\section{Dissolution of a metal pad in a finite volume of liquid solder}

\subsection{System and conventions}

A flat metal pad of area $A$ is in contact with a well-stirred solder melt of volume $V$. Concentrations are numbers of pad-metal atoms per unit volume of melt. Well stirred means that the concentration has one value $C(t)$ throughout $V$. The solubility $C_s$ is the concentration at which the melt is in equilibrium with the pad surface, and the initial concentration $C_0$ satisfies $0\le C_0<C_s$. The flux $J$ is the net number of atoms leaving the pad per unit area and time, counted positive toward the melt.

We derive the Nernst--Brunner law
\begin{equation}
C(t)=C_s-(C_s-C_0)\,e^{-t/\tau},\qquad \tau=\frac{V}{kA},
\label{eq:nb}
\end{equation}
in which the transfer coefficient $k$ has the dimension of a velocity. The first route treats the solute as a continuum diffusing through a boundary film. The second counts atoms that enter and leave the melt at random.

\subsection{First route: film diffusion and a mass balance}

Let an unstirred liquid film of thickness $\delta$ separate the pad, at $x=0$, from the stirred volume $V$, which begins at $x=\delta$. In the film the concentration $c(x,t)$ obeys Fick's law with a constant diffusivity $D$, so that
\begin{equation}
\frac{\partial c}{\partial t}=D\,\frac{\partial^2c}{\partial x^2},\qquad c(\delta,t)=C(t).
\label{eq:diff}
\end{equation}
At the pad we take the rate of detachment to be linear in the local undersaturation, with an interface coefficient $k_i$. The atoms released are carried off by diffusion:
\begin{equation}
J=k_i\,[C_s-c(0,t)]=-D\left.\frac{\partial c}{\partial x}\right|_{x=0}.
\label{eq:interface}
\end{equation}

We now take the film to be quasi-steady, which means dropping $\partial c/\partial t$ in Eq.~\eqref{eq:diff}. The profile is then linear, $c=c(0,t)-Jx/D$, and the same flux crosses every plane of the film. The concentration drops across the interface and across the film are
\begin{equation}
C_s-c(0,t)=\frac{J}{k_i},\qquad c(0,t)-C=\frac{J\delta}{D}.
\end{equation}
Adding them eliminates the surface concentration:
\begin{equation}
J=k\,(C_s-C),\qquad \frac1k=\frac1{k_i}+\frac{\delta}{D}.
\label{eq:k}
\end{equation}
The two resistances add. For $k_i\gg D/\delta$ the surface is at equilibrium and $k\to D/\delta$, while for $k_i\ll D/\delta$ the interface sets the rate and $k\to k_i$.

The stirred volume holds $VC$ solute atoms and gains $AJ$ of them per unit time, so
\begin{equation}
V\,\frac{dC}{dt}=kA\,(C_s-C).
\label{eq:balance}
\end{equation}
Separating the variables and integrating from the initial state gives
\begin{equation}
\int_{C_0}^{C(t)}\frac{dC'}{C_s-C'}=\ln\frac{C_s-C_0}{C_s-C(t)}=\frac{kAt}{V}.
\end{equation}
Exponentiation yields Eq.~\eqref{eq:nb}, with $k$ given by Eq.~\eqref{eq:k}.

\subsection{Second route: random exchange of atoms}

Let $P_N(t)$ be the probability that the melt contains $N$ solute atoms, with $N=N_0=C_0V$ at $t=0$. Two kinds of event change $N$. The pad releases an atom with a constant probability $a$ per unit time, whatever the value of $N$. Each dissolved atom returns to the pad with a constant probability $b$ per unit time, independently of the other atoms and of its own history.

The dependence of $b$ on geometry follows from mixing. Suppose that an atom within a distance $\ell$ of the pad is captured at a rate $\nu$, and that stirring keeps its position uniformly distributed over $V$. It lies in the capture zone with probability $A\ell/V$, so
\begin{equation}
b=\frac{\kappa A}{V},\qquad \kappa=\nu\ell ,
\label{eq:b}
\end{equation}
where $\kappa$ is a capture velocity.

The state $N$ is reached by a release from $N-1$ or a capture from $N+1$, and it is left by either event. With $P_{-1}=0$ the master equation is
\begin{equation}
\frac{dP_N}{dt}=aP_{N-1}+b(N+1)P_{N+1}-(a+bN)P_N .
\label{eq:master}
\end{equation}
Introduce the generating function $G(z,t)=\sum_{N\ge0}z^NP_N(t)$. Multiplication by $z^N$ and summation turn the three terms on the right into $azG$, $b\,\partial_zG$ and $-aG-bz\,\partial_zG$. Hence
\begin{equation}
\frac{\partial G}{\partial t}=(z-1)\left(aG-b\,\frac{\partial G}{\partial z}\right).
\end{equation}
The substitution $G=e^{(a/b)(z-1)}H$ removes the term in $a$ and leaves $\partial_tH=-b(z-1)\,\partial_zH$. Along the characteristics of this equation $w=(z-1)e^{-bt}$ is constant, so $H$ is a function of $w$. The initial condition $G(z,0)=z^{N_0}$ fixes it as $H=(1+w)^{N_0}e^{-(a/b)w}$. With $p=e^{-bt}$,
\begin{equation}
G(z,t)=\bigl[1+(z-1)p\bigr]^{N_0}\exp\!\left[\frac ab\,(z-1)(1-p)\right].
\label{eq:G}
\end{equation}
The first factor generates a binomial distribution: each original atom has escaped capture with probability $p$. The second generates a Poisson distribution for the atoms released since $t=0$ and still dissolved.

The mean is $\partial_zG$ at $z=1$, and the variance is $\partial_z^2G+\partial_zG-(\partial_zG)^2$ at the same point:
\begin{align}
\langle N\rangle&=N_0\,p+\frac ab\,(1-p),\label{eq:mean}\\
\operatorname{Var}N&=N_0\,p(1-p)+\frac ab\,(1-p).\label{eq:var}
\end{align}
As $t\to\infty$ the mean tends to $a/b$. This stationary state is the saturated melt, so the definition of the solubility requires
\begin{equation}
\frac ab=C_sV,\qquad\text{that is,}\qquad a=\kappa AC_s .
\label{eq:a}
\end{equation}
Dividing Eq.~\eqref{eq:mean} by $V$ and writing $C=\langle N\rangle/V$ gives
\begin{equation}
C(t)=C_0\,p+C_s(1-p)=C_s-(C_s-C_0)\,e^{-\kappa At/V},
\end{equation}
which is Eq.~\eqref{eq:nb} with $k=\kappa$.

\subsection{What each route assumes}

\paragraph{Shared premises.}
Both routes take the temperature to be uniform and constant, the melt to be well stirred, and $A$, $V$, $C_s$ and the rate coefficients to be independent of time. Both take the pad as the sole source and sink of solute. Thus no intermetallic layer grows or shrinks at the interface, nothing precipitates in the melt, and the pad is not used up.

\paragraph{The film route.}
The first route assumes one-dimensional Fickian diffusion in a dilute solution, with no flow across the film and with the interface treated as stationary. It also assumes the linear law \eqref{eq:interface} and a quasi-steady film.

The condition for a quasi-steady film follows from restoring the time derivative in Eq.~\eqref{eq:diff}. Define
\begin{equation}
\varepsilon=\frac{A\delta}{V},\qquad B=\frac{k_i\delta}{D},\qquad s=\frac{1}{1+B}=\frac{k}{k_i}.
\end{equation}
Equations \eqref{eq:diff} and \eqref{eq:interface} have the decaying modes
\begin{equation}
C_s-c\;\propto\;e^{-\lambda t}\sin\!\left(\frac{qx}{\delta}+\theta\right),\qquad
\lambda=\frac{Dq^2}{\delta^2},\qquad \theta=\arctan\frac qB ,
\end{equation}
with $q>0$. The balance of the stirred volume, $V\,dC/dt=-AD\,\partial_xc$ at $x=\delta$, selects the values of $q$ that satisfy
\begin{equation}
q\tan(q+\theta)=\varepsilon .
\label{eq:roots}
\end{equation}
One root $q_0$ has $q+\theta<\pi/2$. For small $q$ the left side expands as $Q+\tfrac13(1+s+s^2)Q^2+\dots$, where $Q=q^2/(1-s)$. Since $k=(1-s)D/\delta$, we have $\lambda\tau=Q/\varepsilon$, and inversion of the series gives the slowest rate:
\begin{equation}
\lambda_0\tau=1-\frac{1+s+s^2}{3}\,\varepsilon+O(\varepsilon^2).
\label{eq:corr}
\end{equation}
Because $0<s<1$, storage in the film lowers the rate by a fraction between $\varepsilon/3$ and $\varepsilon$ at first order. Every other root has $q+\theta>\pi$ and therefore $q>\pi/2$, so its mode decays faster than $\pi^2D/(4\delta^2)$. The quasi-steady treatment thus applies for $\varepsilon\ll1$ and $t\gg\delta^2/D$. In this route the initial rate means the rate in the window $\delta^2/D\ll t\ll\tau$.

\paragraph{The exchange route.}
The second route uses neither Fick's law nor a concentration profile. It assumes a release rate independent of $N$, independent captures without memory, and a stationary state equal to the saturated melt. Multiplying Eq.~\eqref{eq:master} by $N$ and summing gives $d\langle N\rangle/dt=a-b\langle N\rangle$. By Eqs.~\eqref{eq:b} and \eqref{eq:a} this reads
\begin{equation}
J=\kappa C_s-\kappa C .
\end{equation}
The linear driving force is here a consequence: it is the difference between a constant release flux and a return flux proportional to $C$.

This route leaves $\kappa$ as a parameter, whereas the first expresses $k$ through $k_i$, $D$ and $\delta$. In return it supplies the fluctuations. Equations \eqref{eq:mean} and \eqref{eq:var} give $\operatorname{Var}N=\langle N\rangle-N_0p^2$, so the relative standard deviation of $N$ is at most $\langle N\rangle^{-1/2}$.

\subsection{Initial rate and pad recession}

Let $n_p$ be the number density of atoms in the pad and $h$ the thickness lost. Conservation of atoms requires $n_pAh=V(C-C_0)$, so Eq.~\eqref{eq:nb} gives
\begin{equation}
h(t)=h_\infty\left(1-e^{-t/\tau}\right),\qquad h_\infty=\frac VA\,\frac{C_s-C_0}{n_p}.
\label{eq:h}
\end{equation}
The initial flux and recession speed are
\begin{equation}
J_0=k\,(C_s-C_0),\qquad v_0=\frac{h_\infty}{\tau}=\frac{k\,(C_s-C_0)}{n_p}.
\label{eq:v0}
\end{equation}
Both are proportional to the undersaturation $C_s-C_0$ and, at fixed $k$, independent of $V$ and $A$. The final loss $h_\infty$ is proportional to $V/A$ and independent of $k$. The time constant does not depend on $C_0$.

\subsection{A copper pad under a tin--silver ball}

Consider a model of a Cu pad under a molten Sn--3.5Ag ball at $250\,^{\circ}\mathrm{C}$, with Cu as the solute and the alloy as the solvent. The pad has a diameter of $400\,\mu\mathrm{m}$ and a thickness of $15\,\mu\mathrm{m}$. The stirred volume equals that of a sphere of diameter $500\,\mu\mathrm{m}$, so $V/A=521\,\mu\mathrm{m}$.

For this temperature we assume the round values $C_s=1\,\mathrm{nm}^{-3}$, $n_p=85\,\mathrm{nm}^{-3}$, $D=2000\,\mu\mathrm{m}^2/\mathrm{s}$, $\delta=20\,\mu\mathrm{m}$ and $k_i=20\,\mu\mathrm{m/s}$. The results below belong to the model defined by these assumed parameters.

Equations \eqref{eq:k} and \eqref{eq:nb} give $k=16.7\,\mu\mathrm{m/s}$ and $\tau=31.25\,\mathrm{s}$, compared with a film time $\delta^2/D=0.20\,\mathrm{s}$. The film parameter is $\varepsilon=0.0384$. The lowest root of Eq.~\eqref{eq:roots} gives $\lambda_0\tau=0.969$, and the expansion \eqref{eq:corr} gives $0.968$. At saturation the relative standard deviation of the number of dissolved atoms is $(C_sV)^{-1/2}=3.9 \times 10^{-9}$.

The table lists the results of Eqs.~\eqref{eq:h} and \eqref{eq:v0} for three initial Cu contents and a time $t_r=60\,\mathrm{s}$ in the liquid state.

\begin{center}
\begin{tabular}{cccc}
\hline
$C_0/C_s$ & $v_0$ ($\mu$m/s) & $h(t_r)$ ($\mu$m) & $h_\infty$ ($\mu$m)\\
\hline
$0$ & 0.196 & 5.23 & 6.13\\
$1/2$ & 0.0980 & 2.61 & 3.06\\
$3/4$ & 0.0490 & 1.31 & 1.53\\
\hline
\end{tabular}
\end{center}

In each case $h_\infty$ is smaller than the pad thickness, so the pad is not used up, and the fraction of $h_\infty$ lost by the time $t_r$ is the same, 0.853.

Suppose that the loss must not exceed $h_m=3\,\mu\mathrm{m}$. An initially Cu-free melt reaches this limit at
\begin{equation}
t_m=-\tau\ln\!\left(1-\frac{h_m}{h_\infty}\right)=21.0\,\mathrm{s}.
\end{equation}
The limit is respected for any duration if $h_\infty\le h_m$, which requires an initial Cu content
\begin{equation}
\frac{C_0}{C_s}\ge1-\frac{n_pAh_m}{VC_s}=0.510.
\end{equation}

The comparison of the recession \eqref{eq:h} with the limit $h_m$ is plotted for the three initial Cu contents of the table, which share the time constant $\tau=31.25\,\mathrm{s}$ and differ only in the plateau $h_\infty$. The Cu-free melt crosses the limit at $t_m=21.0\,\mathrm{s}$, whereas the curve for $C_0/C_s=3/4$ stays below it at all times. The content $C_0/C_s=1/2$ falls just short of the required 0.510, so its curve levels off slightly above the limit, at $3.06\,\mu\mathrm{m}$.

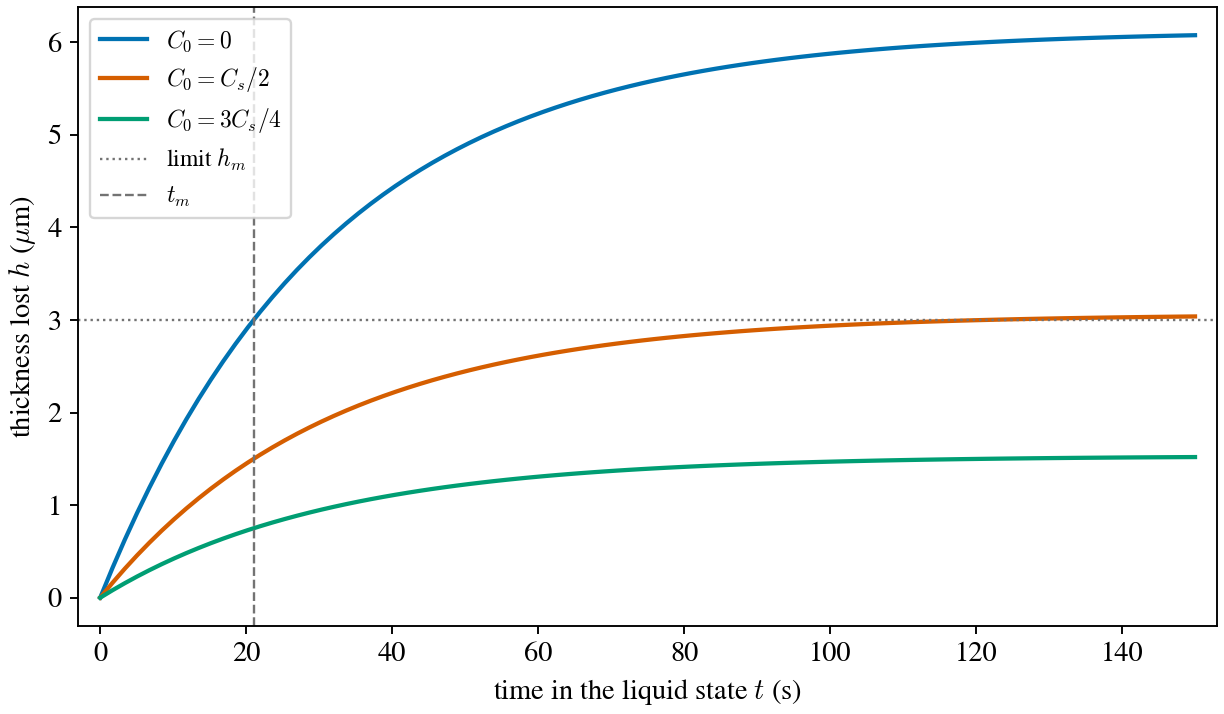

